# Box-profile criterion for a molten layer: margin comments

**The statement under comment.** A layer of fixed depth $d$ is molten for a time $t$. A dose $S$ (atoms per area) starts at depth $R$. The concentration (atoms per volume) is then

$$C(x,t)=\frac{S}{d}\left[1+2\sum_{n=1}^{\infty}\cos\frac{n\pi R}{d}\,\cos\frac{n\pi x}{d}\;e^{-n^2\pi^2Dt/d^2}\right].\tag{1}$$

The profile is a box, to a chosen tolerance, after a few times $\tau=d^2/(\pi^2D)$ whatever the value of $R$. For a dose at mid-depth a quarter of that time suffices.

**Premises and conventions.** The surface is at $x=0$, the liquid–solid interface at $x=d$, and $0\le R\le d$.

1. The melt reaches its full depth at $t=0$ with the dose still at $R$.
2. In the liquid, Fick's law holds with a diffusivity $D$ that does not depend on $x$ or $C$, and there is no convection.
3. The solid has no diffusion, and no solute leaves through the surface.
4. The partition coefficient $k=C_s/C_l$, the ratio of solid to liquid concentration at the interface, equals 1.

## Comment 1. Where the no-flux condition at the interface comes from

Let the interface stand at $x=s(t)$. The liquid holds $\int_0^{s}C\,dx$ atoms per area. Differentiate this, use $\partial_tC=D\,\partial_x^2C$, and use the zero slope at the surface:

$$\frac{d}{dt}\int_0^{s}C\,dx=C(s,t)\,\dot s+D\,\partial_xC(s,t).$$

During freezing $\dot s<0$, and the solid takes up $-C_s\dot s$ per unit area and time. The liquid content therefore changes at the rate $C_s\dot s=kC(s,t)\,\dot s$. Equating the two rates gives

$$D\,\partial_xC(s,t)=(k-1)\,C(s,t)\,\dot s.\tag{2}$$

The right side vanishes in two separate cases. With a fixed interface, $\dot s=0$, and the slope is zero for any $k$. With $k=1$, the slope is zero for any interface velocity. So equation (1), which describes the fixed-depth stage, does not use $k$. The value $k=1$ is used in the freezing stage, which Comment 8 treats.

## Comment 2. The coefficients without a separation ansatz

Project the unknown solution on the cosines:

$$a_n(t)=\int_0^dC(x,t)\cos\frac{n\pi x}{d}\,dx,\qquad n=0,1,2,\dots$$

Differentiate, insert the diffusion equation and integrate by parts twice:

$$\dot a_n=D\left[\partial_xC\cos\frac{n\pi x}{d}+\frac{n\pi}{d}\,C\sin\frac{n\pi x}{d}\right]_0^d-\frac{n^2\pi^2D}{d^2}\,a_n.$$

The first boundary term vanishes because $\partial_xC=0$ at both ends. The second vanishes because $\sin 0=\sin n\pi=0$. What remains is an ordinary differential equation for each $n$, with the solution

$$a_n(t)=a_n(0)\,e^{-n^2\pi^2Dt/d^2}.\tag{3}$$

This step also proves uniqueness: two solutions with the same initial data have the same $a_n$ at each later time, and the cosines form a complete set on $[0,d]$.

## Comment 3. What a dose "placed at depth $R$" means, and the factor 2

The initial condition is $C(x,0)=S\,\delta(x-R)$. It means that $\int_0^dC\varphi\,dx\to S\varphi(R)$ as $t\to0^+$ for each continuous $\varphi$. For $R=0$ or $R=d$ the whole dose is counted inside the melt. With $\varphi=\cos(n\pi x/d)$,

$$a_n(0)=S\cos\frac{n\pi R}{d}.$$

The cosines are mutually orthogonal on $[0,d]$. Their squared norms differ:

$$\int_0^d1\,dx=d,\qquad\int_0^d\cos^2\frac{n\pi x}{d}\,dx=\frac d2\quad(n\ge1).$$

The expansion is therefore $C=a_0/d+(2/d)\sum_{n\ge1}a_n\cos(n\pi x/d)$. Inserting (3) gives (1). The factor 2 is the ratio of the two norms. For $t>0$ the exponentials make the series and all its term-by-term derivatives converge uniformly, so the sum satisfies the diffusion equation and both end conditions.

The term $n=0$ does not decay. It carries the whole dose, $a_0=S$, and sets the height of the box, $S/d$.

## Comment 4. A second form that checks the first

Put sources of strength $S$ on the infinite line at all points $2jd+R$ and $2jd-R$, with $j$ running over the integers:

$$C(x,t)=\frac{S}{\sqrt{4\pi Dt}}\sum_{j=-\infty}^{\infty}\left[e^{-(x-R-2jd)^2/4Dt}+e^{-(x+R-2jd)^2/4Dt}\right].\tag{4}$$

Each Gaussian solves the diffusion equation. The set of sources is mirror-symmetric about $x=0$ and about $x=d$, so the slope vanishes at both planes. For $0<R<d$ one source lies in the melt, at $R$, and supplies the dose $S$. For $R=0$ or $R=d$ two sources coincide at the boundary, and half of each spreads into the melt, which again gives $S$. By the uniqueness shown in Comment 2, (4) and (1) are the same function.

## Comment 5. "Box-shaped" needs a tolerance

Define the relative deviation from the box and the decay factor of the first mode:

$$u(x,t)=\frac{C(x,t)}{S/d}-1,\qquad\theta=e^{-t/\tau},\qquad\tau=\frac{d^2}{\pi^2D}.$$

Call the profile a box to tolerance $\varepsilon$ when $|u|\le\varepsilon$ at every $x$ in the melt, with $0<\varepsilon<2$. Since no cosine exceeds 1 in magnitude,

$$|u(x,t)|\le E(\theta),\qquad E(q)=2\sum_{n=1}^{\infty}q^{n^2}.\tag{5}$$

Equality holds for $R=0$ at $x=0$, where every product of cosines is 1. So $E(\theta)$ is the largest deviation over all dose depths and all positions, and the condition $E(\theta)\le\varepsilon$ is both sufficient for every $R$ and necessary for $R=0$.

The function $E$ rises continuously from 0 to infinity on $0<q<1$. There is one root $q_\varepsilon$ of $E(q)=\varepsilon$. With $\ell(\varepsilon)=-\ln q_\varepsilon$, the melt time that serves every dose depth is

$$t_{\rm any}=\ell(\varepsilon)\,\tau=\ell(\varepsilon)\,\frac{d^2}{\pi^2D}.\tag{6}$$

Because $E(\theta)$ falls with time, the tolerance stays met at all later times.

## Comment 6. How many is "a few"

Two bounds on $E$ turn $\ell(\varepsilon)$ into a logarithm. The first term alone gives $E(q)>2q$. For the other side, $(n-1)(n-2)\ge0$ means $n^2\ge1+3(n-1)$, so a geometric series bounds the sum:

$$2q<E(q)<\frac{2q}{1-q^3}.$$

The left bound at $q=q_\varepsilon$ gives $q_\varepsilon<\varepsilon/2$. For the right bound take the trial value $q_s=\tfrac{\varepsilon}{2}\left(1-\tfrac{\varepsilon^3}{8}\right)$. Since $q_s<\varepsilon/2$, we have $1-q_s^3>1-\varepsilon^3/8$, and therefore

$$E(q_s)<\frac{2q_s}{1-\varepsilon^3/8}=\varepsilon.$$

As $E$ is increasing, $q_s<q_\varepsilon$. Taking negative logarithms of both results,

$$\ln\frac2\varepsilon<\ell(\varepsilon)<\ln\frac2\varepsilon-\ln\left(1-\frac{\varepsilon^3}{8}\right).\tag{7}$$

The number of units $\tau$ is thus set by the tolerance. Dividing $\varepsilon$ by $e$ adds one unit to the leading logarithm.

## Comment 7. Mid-depth: the slowest mode is absent

Set $R=d/2$. Then $\cos(n\pi/2)=0$ for odd $n$, and $\cos(n\pi/2)=(-1)^m$ for $n=2m$. The deviation becomes

$$u(x,t)=2\sum_{m=1}^{\infty}(-1)^m\cos\frac{2m\pi x}{d}\;\theta^{4m^2}.\tag{8}$$

At $x=d/2$ the cosine equals $(-1)^m$, each term is positive, and the sum is $E(\theta^4)$. No other position can exceed this, since $E(\theta^4)$ is the sum of the magnitudes of the coefficients. The condition is $E(\theta^4)\le\varepsilon$, that is, $4t/\tau\ge\ell(\varepsilon)$:

$$t_{\rm mid}=\frac{\ell(\varepsilon)}{4}\,\tau=\ell(\varepsilon)\,\frac{d^2}{4\pi^2D}.\tag{9}$$

The factor 4 has a geometric reading. By symmetry no flux crosses the plane $x=d/2$, so each half is a melt of depth $d/2$ with the dose $S/2$ at its edge. Equation (6) with $d$ replaced by $d/2$ is (9).

**A finite implant width.** Let the initial profile be any non-negative $f(x)$ with total dose $S$ that is symmetric about $d/2$. For odd $n$ the function $\cos(n\pi x/d)$ is antisymmetric about $d/2$, so $a_n(0)=0$. For even $n$, $|a_n(0)|\le\int_0^df\,dx=S$. The bound $|u|\le E(\theta^4)$ still holds, and $t_{\rm mid}$ is sufficient for such a profile as well.

**A dose slightly off centre.** Let $R=d/2+\delta$ with $0<\delta<d/4$. The first mode returns with $\cos(\pi R/d)=-\sin(\pi\delta/d)$, and the second has $\cos(2\pi R/d)=-\cos(2\pi\delta/d)$. At the surface these two terms are

$$-2\theta\sin\frac{\pi\delta}{d}\qquad\text{and}\qquad-2\theta^4\cos\frac{2\pi\delta}{d}.$$

Both are negative, so they add to a deficit. At $t=t_{\rm mid}$ we have $\theta=q_\varepsilon^{1/4}$. The first of them alone reaches the magnitude $\varepsilon$ at the offset $\delta_\varepsilon$ given by

$$\sin\frac{\pi\delta_\varepsilon}{d}=\frac{\varepsilon}{2\,q_\varepsilon^{1/4}},\tag{10}$$

provided that the solution satisfies $\delta_\varepsilon<d/4$. The quarter-time rule (9) thus belongs to a centred dose, while (6) covers every $R$.

## Comment 8. From a liquid box to a solid box

Let the interface now sweep smoothly from $d$ to the surface. With $k=1$, equation (2) keeps the slope at the moving interface at zero. A uniform concentration $S/d$ satisfies the diffusion equation and both end conditions, so it stays uniform, and the solid records $C_s=S/d$ at every depth.

A liquid that is a box to tolerance $\varepsilon$ also freezes within that tolerance. The constants $(1\pm\varepsilon)S/d$ solve the same moving-boundary problem. The difference between $C$ and either constant obeys the diffusion equation with zero slope at both ends. By the parabolic maximum principle, with Hopf's boundary lemma for the ends, this difference cannot change sign if it has one sign at the start of freezing. Hence $C(s(t),t)$, the value that the solid records, stays between the two constants.

For $k\ne1$ the conclusion fails at the first layer: a uniform liquid of concentration $S/d$ deposits solid of concentration $kS/d$ there. The box criterion for the frozen profile therefore needs premise 4, although (1) does not.

## Comment 9. Why the total melt time counts

Suppose that several pulses melt the same depth $d$, and let melting and freezing take no time. With $k=1$ and no diffusion in the solid, each freeze stores the liquid profile unchanged, and the next melt starts from it. By (3), a stage of duration $t_i$ multiplies $a_n$ by $e^{-n^2\pi^2Dt_i/d^2}$. The product over all pulses is

$$\prod_ie^{-n^2\pi^2Dt_i/d^2}=e^{-n^2\pi^2D\left(\sum_it_i\right)/d^2}.$$

So $t$ in (1), (6) and (9) is the sum of the melt times. If $D$ varies with time but not with position, the same integration of $\dot a_n$ replaces $Dt$ by $\int D\,dt$.

## Numerical illustration: arsenic at mid-depth of a silicon melt

Take a model melt that stands for arsenic in silicon, with depth $d=$ 60 nm, dose $S=$ 10¹⁵ cm⁻² at $R=d/2$, and tolerance $\varepsilon=$ 0.1. The liquid diffusivity is an assumed parameter, $D=$ 3 × 10⁻⁴ cm²/s, and $k=1$ is assumed as in premise 4. The times below are those of this model.

**Time unit.** $\tau=d^2/(\pi^2D)=$ 12.2 ns.

**Number of units.** The root of $E(q)=\varepsilon$ gives $\ell(\varepsilon)=$ 2.996, and the leading logarithm is $\ln(2/\varepsilon)=$ 2.996.

**Melt times.**

| Dose position | Formula | Total melt time (ns) |
|---|---|---|
| mid-depth, $R=d/2$ | $\ell\tau/4$ | 9.11 |
| any depth | $\ell\tau$ | 36.4 |

**Profile at $t_{\rm mid}$.** The box height is $S/d=$ 1.67 × 10²⁰ cm⁻³. Equation (4) gives 1.83 × 10²⁰ cm⁻³ at the centre and 1.50 × 10²⁰ cm⁻³ at the surface.

**Cost of a misplaced dose.** From (10), the offset is $\delta_\varepsilon=$ 2.02 nm. With the dose that much deeper than the centre, the relative deficit at the surface at $t_{\rm mid}$ is 0.197, which is above the tolerance. With the dose at the surface, $R=0$, the relative excess there at the same time is 1.05. For this model, a centred dose therefore needs a total melt time of 9.11 ns, and a dose of unspecified depth needs 36.4 ns.

The relative deviation $|u|$ from the box is plotted against the total melt time for three dose depths, with $d=$ 60 nm and $D=$ 3 × 10⁻⁴ cm²/s held fixed; it is taken at the centre for $R=d/2$ and at the surface for the other two. The centred dose reaches the tolerance at $t_{\rm mid}$ and the surface dose at $t_{\rm any}$. The dose displaced by $\delta_\varepsilon$ crosses the tolerance between these times, and its deviation then falls as slowly as that of the surface dose, because the first mode is present in both.

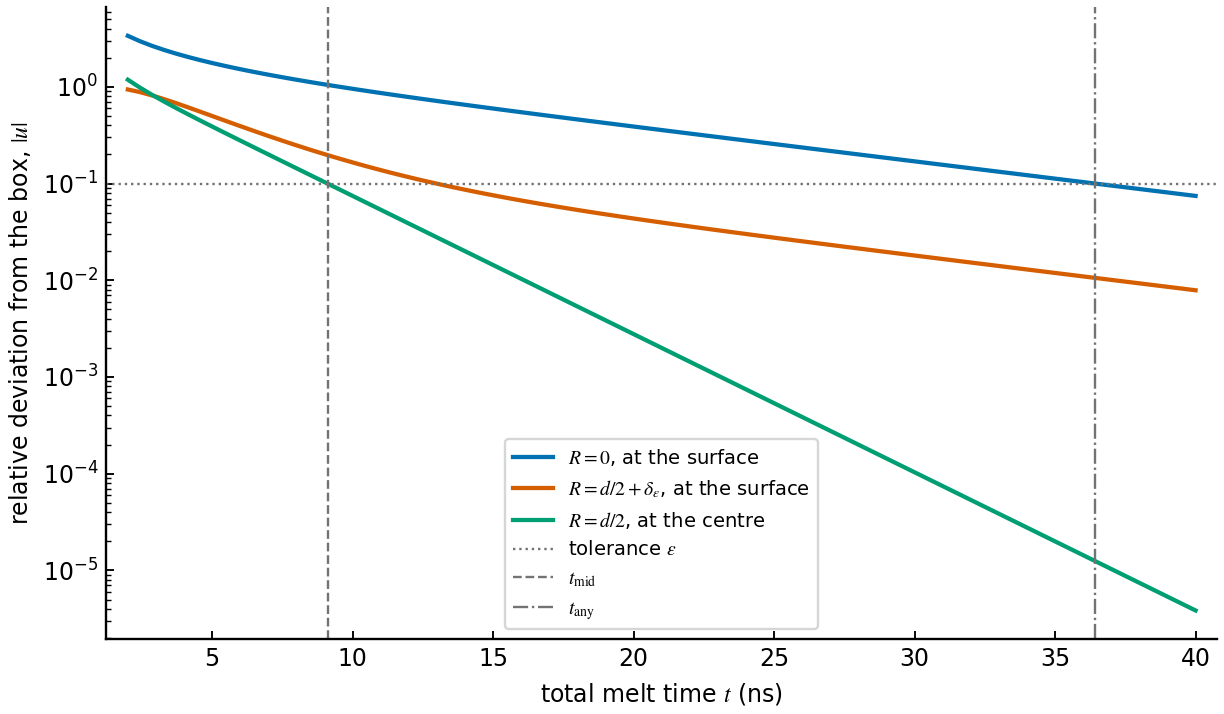

